\section{Filling an unsaturated interface layer from uniformly doped silicon}

A trapping layer at a stationary oxide/silicon interface fills at a rate set by dopant diffusion through the silicon. One site for the layer, joined to a half-space of silicon, gives the filling law in closed form.

\subsection{Premises}

Silicon occupies $x>0$, with the interface at $x=0$. The dopant concentration $C(x,t)$ starts at the uniform value $C_b$, and the diffusivity $D$ is constant. The layer holds an areal density $G$ in local equilibrium with the silicon surface concentration $C_s(t)=C(0^+,t)$:
\begin{equation}
G = R\,C_s , \qquad G(0)=0 .
\label{eq:trap}
\end{equation}
The length $R$ is the thickness of silicon that contains the full layer dose $RC_b$ at concentration $C_b$. No dopant leaves through the oxide, so the layer gains what the silicon delivers:
\begin{equation}
R\,\frac{dC_s}{dt} = D\left.\frac{\partial C}{\partial x}\right|_{x=0} .
\label{eq:balance}
\end{equation}

\subsection{One site, one unknown}

Set $\xi=x/R$, $\tau=Dt/R^2$, $c=C/C_b$ and $\theta=C_s/C_b$. The problem becomes
\begin{equation}
\frac{\partial c}{\partial\tau}=\frac{\partial^2 c}{\partial\xi^2},\qquad
\frac{d\theta}{d\tau}=\left.\frac{\partial c}{\partial\xi}\right|_{\xi=0},\qquad
c(\xi,0)=1,\quad \theta(0)=0 .
\label{eq:scaled}
\end{equation}
Let a bar denote the Laplace transform from $\tau$ to $p$. The bounded solution in the silicon is
\begin{equation}
\bar c = \frac1p+\left(\bar\theta-\frac1p\right)e^{-\xi\sqrt p} .
\label{eq:silicon}
\end{equation}
Its slope at $\xi=0$ turns the layer balance into $p\bar\theta=\sqrt p\,(1/p-\bar\theta)$. Division by $p$ and inversion eliminate the silicon and leave one equation for the one site:
\begin{equation}
\theta(\tau)=2\sqrt{\frac{\tau}{\pi}}-\frac{1}{\sqrt\pi}\int_0^\tau\frac{\theta(v)}{\sqrt{\tau-v}}\,dv .
\label{eq:onesite}
\end{equation}
The first term is the supply to a perfect sink. The second is the reduction caused by the concentration that has built up at the surface.

To solve it, write the same balance as
\begin{equation}
\bar\theta=\frac{1}{p(1+\sqrt p)}=\frac1p-\frac{1}{\sqrt p\,(1+\sqrt p)} .
\label{eq:split}
\end{equation}
The transform of $\operatorname{erfc}\sqrt\tau$ is $\left(1-1/\sqrt{1+p}\right)/p$. Multiplying the function by $e^{\tau}$ replaces $p$ by $p-1$, which gives $(1-1/\sqrt p)/(p-1)=1/[\sqrt p\,(1+\sqrt p)]$. Hence
\begin{equation}
\frac{C_s}{C_b}=\theta=1-\exp\!\left(\frac{Dt}{R^2}\right)\operatorname{erfc}\!\left(\frac{\sqrt{Dt}}{R}\right) .
\label{eq:result}
\end{equation}

\subsection{Comparison with the full diffusion profile}

Inserting $\bar\theta$ into \eqref{eq:silicon} and inverting gives the concentration throughout the silicon:
\begin{equation}
c(\xi,\tau)=1-e^{\xi+\tau}\operatorname{erfc}\!\left(\frac{\xi}{2\sqrt\tau}+\sqrt\tau\right) .
\label{eq:profile}
\end{equation}
This profile satisfies \eqref{eq:scaled}, and at $\xi=0$ it equals \eqref{eq:result}. The one-site equation therefore gives the surface value of this profile at every time. Dopant conservation also holds: the depleted area $\int_0^\infty(1-c)\,d\xi$ equals $\theta$.

\subsection{Why a finite chain of cells is not exact}

At short times \eqref{eq:result} starts as $\theta\simeq2\sqrt{\tau/\pi}$, with infinite initial slope. A finite chain of well-mixed cells with constant exchange rates obeys linear ordinary differential equations, so its initial slope is finite. It cannot reproduce \eqref{eq:result} exactly.

The simplest chain shows the difference. Hold one silicon node at $C_b$, a distance $R$ from the layer. Then $d\theta_1/d\tau=1-\theta_1$, and $\theta_1=1-e^{-\tau}$. This chain has the same time unit $R^2/D$ but a different filling curve.

\subsection{Numbers for antimony}

Take antimony at $C_b=$ 10¹⁶\,cm$^{-3}$ and 1050\,$^\circ$C, with assumed model parameters $D=$ 3 × 10⁻¹⁵\,cm$^2$/s and $R=$ 30\,nm. The time unit is $R^2/D=$ 3000\,s, and the final layer dose is $RC_b=$ 3.00 × 10¹⁰\,cm$^{-2}$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$Dt/R^2$ & $t$ (s) & $\theta$, half-space & $G$ (cm$^{-2}$) & $\theta_1$, chain \\
\hline
$1/4$ & 750 & 0.384 & 1.15 × 10¹⁰ & 0.221 \\
$1$ & 3000 & 0.572 & 1.72 × 10¹⁰ & 0.632 \\
$4$ & 12000 & 0.745 & 2.23 × 10¹⁰ & 0.982 \\
\hline
\end{tabular}
\end{center}

The half-space has filled more of the layer than the chain by the first time and less by the last. Half filling takes 0.591\,$R^2/D$, whereas filling to nine tenths takes 30.9\,$R^2/D$, or 9.26 × 10⁴\,s. Thus $R^2/D$ sets the time scale but does not mark completion.

The scaled time $\tau=Dt/R^2$ runs along a logarithmic axis, against which the filled fraction is plotted for the half-space and for the one-node chain; in these units neither curve has a further parameter. The half-space leads at first, the curves cross shortly before $\tau=1$, and the chain then levels off at complete filling while the half-space is still approaching it at the end of the range.

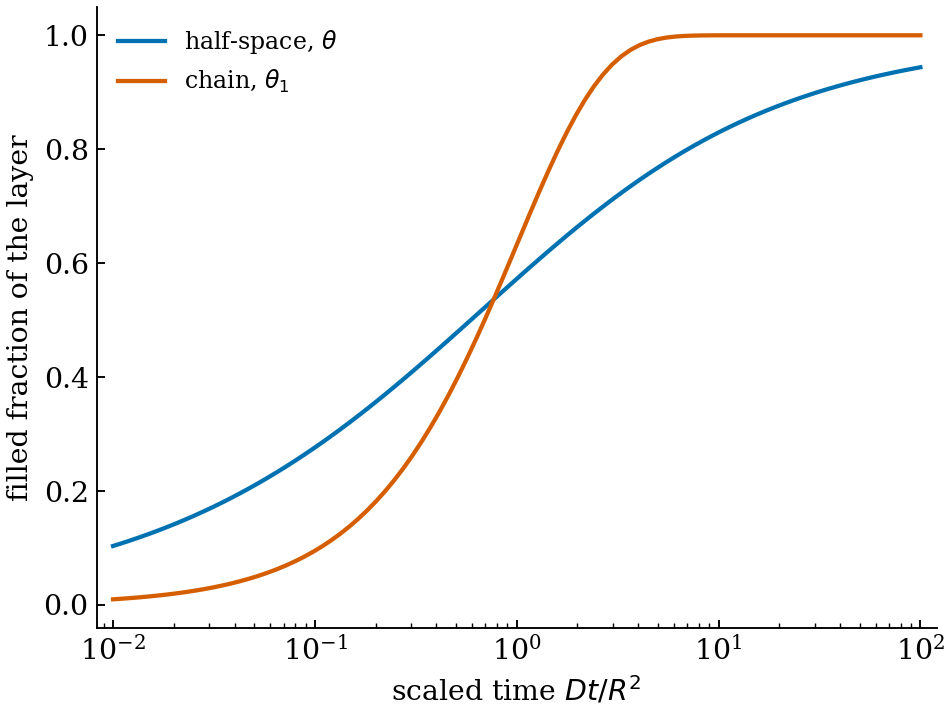

The linear law \eqref{eq:trap} can be checked against saturation. For an assumed trap density $N_t=$ 10¹⁴\,cm$^{-2}$ with Langmuir occupancy, $G=RC_s/(1+RC_s/N_t)$. Since $C_s<C_b$ by \eqref{eq:result}, the fractional shortfall from $RC_s$ stays below $RC_b/N_t=$ 3.00 × 10⁻⁴. These values belong to the model with the stated parameters.